Nonretarded potential of an atom or molecule near a conducting sphere

A neutral atom or molecule polarises a nearby conducting sphere and is attracted by the charge it induces. The comments below derive the energy of this attraction, first for a grounded sphere and then for an isolated neutral one, from the electrostatic Green function and first-order perturbation theory.

1. On the conventions and premises

SI units are used. The sphere has radius R, is centred at the origin and is surrounded by vacuum. The particle, called the molecule from here on, sits at r₀ = a n, where a > R and n is the unit vector along z. Thus a is measured from the centre, and the gap to the surface is s = a − R. The symbols r and r′ are position vectors, with lengths |r| and |r′|.

The dipole operator d has the radial component d_r = d_z. The symbol d_t² = d_x² + d_y² is the sum over both tangential components. Energies are counted from a → ∞, and a positive force points away from the sphere.

(P1) The fields are electrostatic: the limit of infinite speed of light is taken before any other limit.

(P2) The sphere is a perfect conductor that responds without delay, so its surface is an equipotential for every configuration of the molecule's charges. It is either grounded, meaning held at the zero potential of infinity by a connection that has no field of its own, or isolated with zero total charge.

(P3) The molecule is neutral, its charges lie outside the sphere, and the interaction is kept to leading order in the ratio of its size to the gap s.

(P4) The position and orientation of the molecule are held fixed. It occupies the nondegenerate ground state |0⟩ of its internal Hamiltonian H₀, and the interaction energy is treated in first order.

These four premises define the range of validity of the result.

2. On the image charge

Write the potential at r due to a charge q at r′, both outside the sphere, as

φ(r) = (q/4πε₀) [1/|r − r′| + g(r, r′)].

The first term is the direct Coulomb potential, and g describes the induced surface charge. For the grounded sphere g must be harmonic in r outside the sphere, vanish at infinity and cancel the direct term on the surface. The difference of two such functions would be harmonic and zero on the whole boundary, so by the maximum principle there is at most one.

Try a charge −qR/|r′| at the point (R²/|r′|²) r′. This point lies inside the sphere, so the potential of the trial charge is harmonic outside and vanishes at infinity. Taking the factor |r′| under the square root of the distance gives

g(r, r′) = −R/√Q,  Q = |r|²|r′|² − 2R² r·r′ + R⁴.  (1)

On the surface |r| = R, and Q = R²(|r′|² − 2 r·r′ + R²) = R²|r − r′|². Hence g = −1/|r − r′| there, as required, and (1) is the solution. In this form g is visibly symmetric in its two arguments. It is also smooth at r = r′, where Q = (|r|² − R²)² is positive, so no infinite self-energy has to be removed from it.

3. On the factor ½

Let the molecule consist of charges q_k at positions r_k. The induced potential at r_k is

φ_k = (1/4πε₀) Σ_m q_m g(r_k, r_m).

The sum Σ_k q_k φ_k would be the energy in a prescribed potential, whereas this potential is produced by the charges themselves. To find the work, raise all charges together from zero, as λq_k with λ going from 0 to 1. By linearity the induced potential is then λφ_k, and the increments q_k dλ cost the work λ dλ Σ_k q_k φ_k. The integral of λ from 0 to 1 is ½, so

W = (1/8πε₀) Σ_k Σ_m q_k q_m g(r_k, r_m).  (2)

The ground connection adds no work, because it delivers charge at zero potential. An isolated sphere exchanges no charge at all, so (2) holds for it too, with its own g. The terms with k = m belong in the sum: each is the interaction of a charge with its own image. The direct Coulomb energy of the charges is independent of the sphere and is already part of H₀.

4. On the dipole limit

Put r_k = r₀ + u_k and d = Σ_k q_k u_k. For a smooth function f, Taylor expansion gives

Σ_k q_k f(r_k) = f(r₀) Σ_k q_k + d·∇f(r₀) + …

The first term vanishes for a neutral molecule, and (P3) drops the terms beyond the second. Apply this rule once to each argument of g in (2):

W = (1/8πε₀) Σ_ij d_i d_j T_ij,  T_ij = ∂_i ∂′_j g(r, r′) at r = r′ = r₀.  (3)

Here i and j run over x, y, z, and ∂_i acts on r while ∂′_j acts on r′. The derivatives are taken before the two points are made equal. Differentiating g(r, r) twice would bring in further terms, in which both derivatives act on the same argument. In the expansion of (2) such terms leave the other argument undifferentiated, so they carry the total charge as a factor and vanish.

5. On the derivatives

The chain rule applied to (1) gives

∂_i ∂′_j g = (R/2) Q^(−3/2) ∂_i ∂′_j Q − (3R/4) Q^(−5/2) (∂_i Q)(∂′_j Q).

The derivatives of the polynomial Q are

∂_i Q = 2|r′|² r_i − 2R² r′_i,
∂′_j Q = 2|r|² r′_j − 2R² r_j,
∂_i ∂′_j Q = 4 r_i r′_j − 2R² δ_ij.

Now set r = r′ = a n and abbreviate D = a² − R², which is positive. Then Q = D², the two first derivatives are 2aD n_i and 2aD n_j, and the mixed derivative is 4a² n_i n_j − 2R² δ_ij. The first term of the chain rule becomes R(2a² n_i n_j − R² δ_ij)/D³, and the second becomes −3Ra² n_i n_j/D³. Their sum is

T_ij = −R (a² n_i n_j + R² δ_ij)/D³.  (4)

This tensor is diagonal, with

T_zz = −R(a² + R²)/D³,  T_xx = T_yy = −R³/D³.

Mixed products such as d_x d_z therefore drop out of W, whatever the state or orientation of the molecule. The equality of T_xx and T_yy is the reason why the tangential components enter through their sum d_t².

6. On the passage to quantum mechanics

By (P1) and (P2) the induced charge is fixed by the instantaneous positions of the molecule's charges. W is therefore a potential energy, a function of the position operators, and the Hamiltonian is H₀ + W. The components of d commute with one another, so their order in (3) is immaterial. By (P4) the level shift is U = ⟨0|W|0⟩. Inserting (4) into (3) gives the potential near the grounded sphere:

U_gr(a) = −[⟨d_r²⟩ R(a² + R²) + ⟨d_t²⟩ R³] / [8πε₀ (a² − R²)³].  (5)

The brackets denote expectation values in the unperturbed state |0⟩, so they do not depend on a.

The quantities in (5) are mean squares, which differ from squared means. Insert a complete set of eigenstates |ν⟩ of H₀, with energies E_ν, between the two factors of d_i:

⟨d_i²⟩ = ⟨0|d_i|0⟩² + Σ_(ν≠0) |⟨ν|d_i|0⟩|².  (6)

The first term gives the classical image energy of a permanent dipole. The second is the variance of d_i and gives the dispersion energy, which remains when the mean dipole is zero. Equation (5) contains both.

7. On the absence of energy denominators

A dispersion energy has appeared in first order because (P2) has eliminated the motion of the sphere's charge. To see this, restore one mode of that charge as a harmonic oscillator with frequency ω and lowering operator b. Couple it to the molecule by V = (κ·d)(b + b†), with a real constant vector κ. For a fixed d, completing the square in ħω b†b + V lowers the energy by (κ·d)²/ħω. The contribution of this mode to W is thus −(κ·d)²/ħω.

Now treat molecule and oscillator together. The first-order shift in V vanishes, since V changes the number of quanta by one. The second-order shift of the joint ground state is

δE = −Σ_ν |⟨ν|κ·d|0⟩|² / (ħω + E_ν − E₀),

where the sum includes ν = 0. Each term equals −|⟨ν|κ·d|0⟩|²/ħω multiplied by ħω/(ħω + E_ν − E₀). Let ω → ∞ with κ/√ω held fixed, so that the static response is unchanged. The multiplier tends to 1, completeness performs the sum, and δE tends to −⟨(κ·d)²⟩/ħω. This is the first-order expectation value of the mode's contribution to W. A response without delay, in (P2), therefore means the limit in which the mode frequencies of the sphere are large compared with the transition frequencies of the molecule.

8. On the charge drawn from the ground

By Gauss's law the total charge on the sphere equals the sum of the image charges. These do not cancel for a neutral molecule, because the size of each image depends on the distance of its source from the centre. With the rule of comment 4 applied to f = 1/|r|,

q_ind = −R Σ_k q_k/|r_k| = −R d·∇(1/|r|) = R d_r/a²,  (7)

where the gradient is taken at r₀. A dipole pointing outwards has its negative end nearer the sphere and draws positive charge onto it. A tangential dipole draws no net charge.

An isolated neutral sphere has to meet the condition of zero charge in every configuration, and its potential is free to change. For each source q at r′, add a second image +qR/|r′| at the centre. It cancels the charge of the first image, and its potential is constant over the surface, which remains an equipotential. By the uniqueness theorem for a conductor of prescribed total charge, the new Green function is

g_iso(r, r′) = g(r, r′) + R/(|r||r′|).

The added term is a product of a function of r and a function of r′. The gradient of 1/|r| at r₀ is −n/a², so T_ij gains R n_i n_j/a⁴. From (3),

U_iso(a) = U_gr(a) + ⟨d_r²⟩ R/(8πε₀a⁴).  (8)

With (7) and the capacitance C = 4πε₀R of the sphere, the added energy is ⟨q_ind²⟩/2C. It is the electrostatic cost of spreading the compensating charge −q_ind over the surface. Since it depends on the mean square of q_ind, grounded and isolated spheres give different potentials even for a molecule with no permanent dipole, for which the mean induced charge is zero.

9. On the two tails and the sign of the force

Let γ be the angle between r and r′, and put t = R²/(|r||r′|), which is less than 1. Then Q = |r|²|r′|²(1 − 2t cos γ + t²), and the generating function of the Legendre polynomials turns (1) into

g = −Σ_ℓ R^(2ℓ+1) P_ℓ(cos γ)/(|r||r′|)^(ℓ+1),  ℓ = 0, 1, 2, …

The term ℓ is the potential of the induced multipole of order ℓ. The two radial derivatives act on the powers and give the factor (ℓ + 1)²/a². For the tangential derivatives, the first derivatives of |r|, |r′| and cos γ vanish at r = r′ = r₀, while ∂_x ∂′_x cos γ = 1/a². They therefore give the factor P_ℓ′(1)/a² = ℓ(ℓ + 1)/2a². With ξ = R/a,

U_gr = −(R/8πε₀a⁴) Σ_ℓ [(ℓ + 1)² ⟨d_r²⟩ + ½ ℓ(ℓ + 1) ⟨d_t²⟩] ξ^(2ℓ).  (9)

The term ℓ = 0 is the negative of the term added in (8). Thus U_iso is the same series started at ℓ = 1: isolating the sphere removes the monopole and leaves the other multipoles unchanged. For a ≫ R and ⟨d_r²⟩ > 0 the leading terms are

U_gr → −⟨d_r²⟩ R/(8πε₀a⁴),  (10)

U_iso → −(4⟨d_r²⟩ + ⟨d_t²⟩) R³/(8πε₀a⁶).  (11)

Both are limits within (P1). The change from a⁻⁴ to a⁻⁶ comes from the constraint on the charge.

Equation (11) can be checked separately. At the centre of the sphere the dipole produces a field whose square is (4d_r² + d_t²)/(4πε₀a³)². A neutral conducting sphere has the polarisability 4πε₀R³. Its energy is −½ times the polarisability times the squared field, and the expectation value of this product is (11).

No term of (9) is positive, and each varies as a^(−2ℓ−4). Both potentials therefore rise monotonically to zero as a grows, and the positive term in (8) weakens the attraction without reversing it. The radial force F = −dU/da follows from

d[(a² + R²)/D³]/da = −4a(a² + 2R²)/D⁴,  d[1/D³]/da = −6a/D⁴,

which give

F_gr = −aR [2(a² + 2R²)⟨d_r²⟩ + 3R²⟨d_t²⟩] / (4πε₀D⁴),
F_iso = F_gr + ⟨d_r²⟩ R/(2πε₀a⁵).  (12)

Define the local exponent p = −d ln|U|/d ln a = aF/U. By (9) it is the average of 2ℓ + 4, weighted by the terms of the series. It thus exceeds 4 for the grounded sphere and 6 for the isolated one, and it approaches these values at large a.

10. On the limit of a plane

Put a = R + s and let R → ∞ at a fixed gap s. Since D = s(2R + s), the coefficient R(a² + R²)/D³ tends to 1/4s³, and R³/D³ tends to 1/8s³. Equation (5) becomes

U_plane = −(2⟨d_r²⟩ + ⟨d_t²⟩)/(64πε₀s³).  (13)

This is the Lennard-Jones potential of a perfectly conducting plane, with d_r the component normal to it. The term added in (8) falls as R⁻³ in the same limit, so the grounded and the isolated sphere share the limit (13).

11. On alignment

Take a linear molecule whose axis, the unit vector e, makes the angle θ with n. Its nondegenerate ground state is invariant under rotations about e, so the symmetric tensor ⟨d_i d_j⟩ has the form

⟨d_i d_j⟩ = A e_i e_j + B (δ_ij − e_i e_j).

By (6), A = μ² + σ∥² and B = σ⊥². Here μ is the permanent dipole, σ∥² is the variance along the axis, and σ⊥² is the variance of one transverse component. Taking the zz element, and subtracting it from the trace A + 2B, gives

⟨d_r²⟩ = B + (A − B) cos²θ,  ⟨d_t²⟩ = A + B − (A − B) cos²θ.

Turning the molecule transfers mean square dipole between the radial and tangential directions. The angular dependence is therefore set by the difference of their coefficients in (5) or (8):

U(θ) = U(π/2) − (A − B) K cos²θ,  (14)

K_gr = Ra²/(8πε₀D³),  K_iso = K_gr − R/(8πε₀a⁴).

Since D < a², the ratio a²/D³ exceeds 1/a⁴, and both values of K are positive. For A > B the radial orientation has the lowest energy at every distance, for either sphere. The energy is unchanged when the molecule is turned end over end, because (3) is quadratic in d.

12. A numerical illustration

Consider a model of an aligned diatomic gas molecule near a metal nanoparticle, the kind of system formed by CO and a silver particle. All its parameters are assumed, and the results belong to the model, not to those two substances. The particle is a perfectly conducting sphere of assumed radius R = 2 nm. The molecule has the assumed values μ = 0.1 debye, σ∥ = 4 debye and σ⊥ = 3 debye. Its axis is held radial, so that ⟨d_r²⟩ = A = 16.01 debye² and ⟨d_t²⟩ = 2B = 18.00 debye².

Equations (5), (8) and (12) give the following energies and local exponents.

a (nm) | U_gr (meV) | U_iso (meV) | U_iso/U_gr | p_gr | p_iso
3 | −1.40 | −1.28 | 0.912 | 9.77 | 10.3
4 | −0.142 | −0.103 | 0.724 | 6.69 | 7.72
6 | −0.0136 | −0.00586 | 0.432 | 5.13 | 6.62
10 | −0.00123 | −2.26 × 10⁻⁴ | 0.185 | 4.41 | 6.20

At a = 3 nm, where the gap is 1.0 nm, the force is −7.30 × 10⁻¹³ N for the grounded sphere and −7.04 × 10⁻¹³ N for the isolated one. The permanent dipole supplies 0.046 % of U_gr, and the rest is dispersion energy. By (14), turning the axis from radial to tangential at this distance costs 0.315 meV near the grounded sphere and 0.261 meV near the isolated one.

The monopole term, which isolation removes, accounts for 8.8 % of the grounded potential at a = 3 nm and for 82 % at a = 10 nm. Over the same range the local exponents fall towards their limits, 4 for the grounded sphere and 6 for the isolated neutral sphere.

The two potentials nearly coincide at small gaps, where both approach the plane limit (13), and they separate once the gap is comparable with the radius. The figure shows −U_gr and −U_iso against s on logarithmic axes, for R = 2 nm and the model molecule with its axis radial. At large gaps the grounded sphere follows the a⁻⁴ tail (10), while the isolated sphere, which lacks the monopole term, follows the steeper a⁻⁶ tail (11).

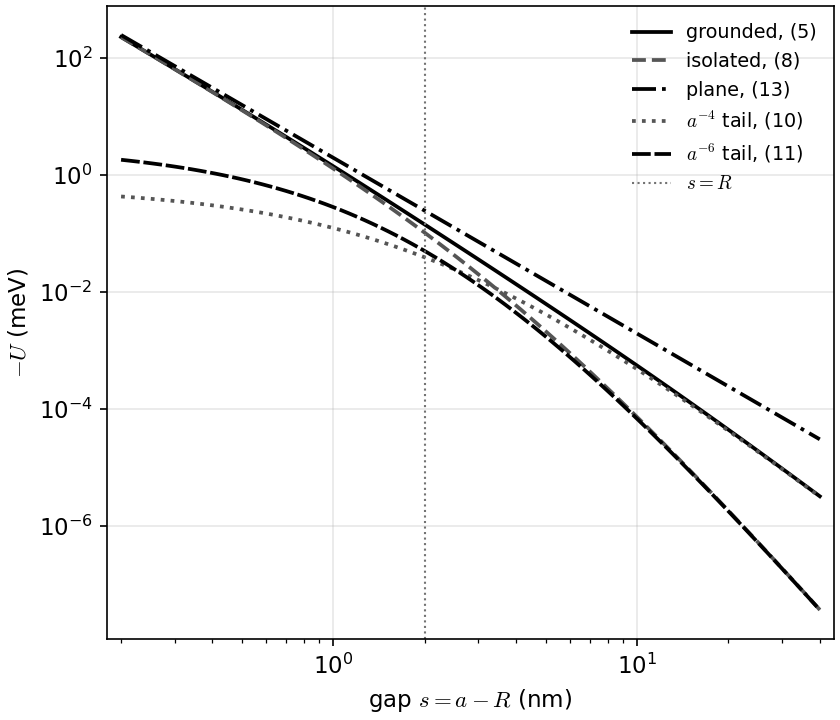

